Worked problem: g-value and hyperfine splitting of Ce³⁺ in an octahedral site

Problem

Ce³⁺ (4f¹, L = 3, S = 1/2, J = 5/2) occupies an octahedral site of a model elpasolite. Angular momenta are in units of ħ, the axes are the fourfold axes, and J₊|m⟩ = √[J(J+1) − m(m+1)] |m+1⟩. Within the J manifold

H = B₄(O₄⁰ + 5O₄⁴) + g_J μ_B B·J + A_J I·J,
O₄⁰ = 35J_z⁴ − [30J(J+1) − 25]J_z² + 3J²(J+1)² − 6J(J+1),
O₄⁴ = (J₊⁴ + J₋⁴)/2.

Assume B₄ = 0.2 meV and a model nucleus with I = 1/2 and A_J/h = 600 MHz. Take the electron spin g-factor as 2, omit J mixing and the nuclear Zeeman term, and project the last two terms of H onto the ground doublet.

Find (a) the ground doublet, (b) its g-values and hyperfine constants, (c) the resonance fields at ν = 9.5 GHz for B along z.

Solution

(a) For |m| = 5/2, 3/2, 1/2 the diagonal elements of O₄⁰ are 60, −180, 120. The term 5O₄⁴ couples |±5/2⟩ to |∓3/2⟩ with element 60√5. Each 2 × 2 block has eigenvalues −240B₄ and 120B₄; the latter joins |±1/2⟩ in the quartet Γ₈. For B₄ > 0 the ground level is the doublet Γ₇,

|±⟩ = √(1/6) |±5/2⟩ − √(5/6) |∓3/2⟩,

lying Δ = 360B₄ = 72 meV below Γ₈.

(b) The projection theorem replaces L + 2S by g_J J, with

g_J = 1 + [J(J+1) + S(S+1) − L(L+1)]/[2J(J+1)] = 6/7.

Within each doublet state the m values differ by 4. Hence J_z is diagonal, with opposite entries by time reversal, and J₊ has the single element ⟨+|J₊|−⟩, real with these phases. For a pseudospin s = 1/2 acting on |±⟩,

J_z → 2⟨+|J_z|+⟩ s_z,  J_x,y → ⟨+|J₊|−⟩ s_x,y.

Substitution into H gives the signed constants

g_∥ = 2g_J⟨+|J_z|+⟩,  g_⊥ = g_J⟨+|J₊|−⟩,
A_∥ = 2A_J⟨+|J_z|+⟩,  A_⊥ = A_J⟨+|J₊|−⟩.

The matrix elements, when nonzero, cancel in the ratios:

A_∥/g_∥ = A_⊥/g_⊥ = A_J/g_J.

For Γ₇,

⟨+|J_z|+⟩ = (1/6)(5/2) − (5/6)(3/2) = −5/6,
⟨+|J₊|−⟩ = −(√5/6)(√5 + √5) = −5/3.

Both tensors are isotropic and independent of the size of B₄:

g = −10/7,  |g| = 1.429,
A/h = −(5/3)A_J/h = −1000 MHz,
A/(hg) = 700 MHz.

(c) With Z = |g|μ_B B and a = |A|, the doublet Hamiltonian is −(Z s_z + a I·s). The states m_s = m_I = ±1/2 have energies ∓Z/2 − a/4. The other two are coupled by −a/2 and have energies a/4 ± W/2, where W = √(Z² + a²).

The two transitions that conserve m_I in the high-field limit obey

hν = (Z + W ± a)/2.

Isolating W and squaring gives, for hν > a,

Z = 2hν(hν ∓ a)/(2hν ∓ a).

Define

B₀ = hν/(|g|μ_B) = 475.1 mT,
b = a/(|g|μ_B) = A_J/(g_J μ_B) = 50.0 mT.

The model's resonance fields are 2B₀(B₀ ∓ b)/(2B₀ ∓ b):

B_low = 448.7 mT,  B_high = 498.9 mT.

Their separation is

B_high − B_low = b/[1 − b²/(4B₀²)] = 50.15 mT.

For B₀ ≫ b it tends to b, which is fixed by A_J/g_J and contains no crystal-field coefficient.

The transition frequencies (Z + W ± a)/(2h) are plotted against B for |g| = 1.429 and a/h = 1000 MHz, together with the line Z/h of a doublet without hyperfine coupling. The two branches differ by a/h at every field and become parallel to that line once Z ≫ a. They reach ν = 9.5 GHz at B_low = 448.7 mT and B_high = 498.9 mT, where they are already nearly straight, so the separation of the resonances is close to b.

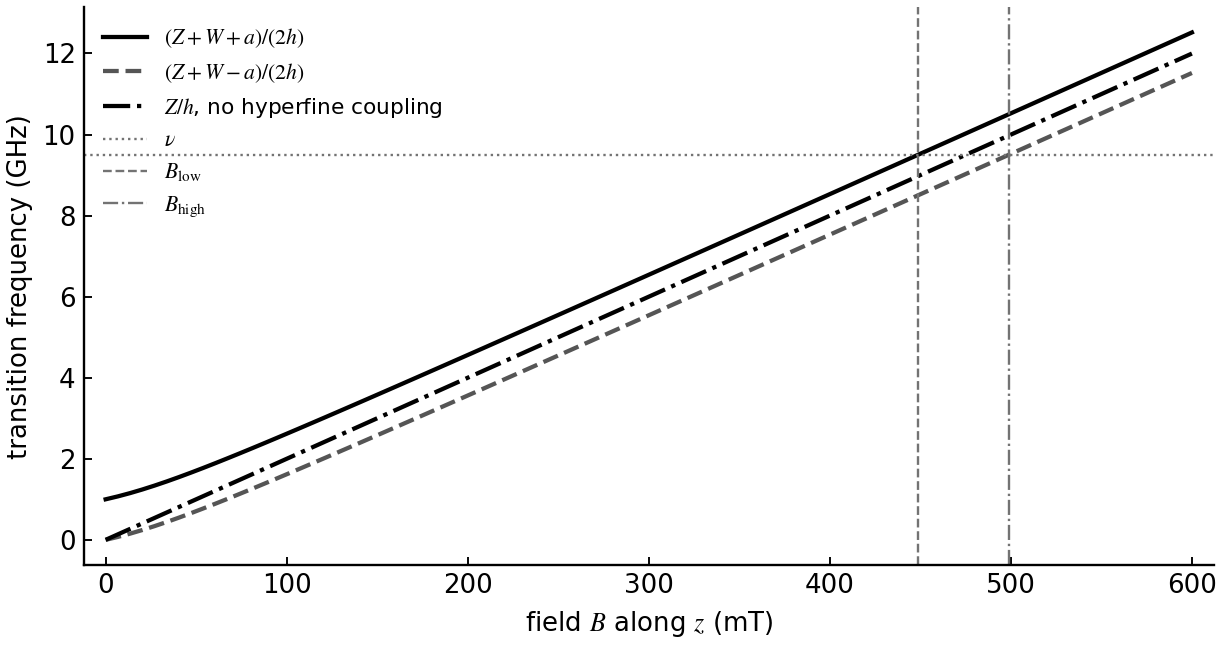

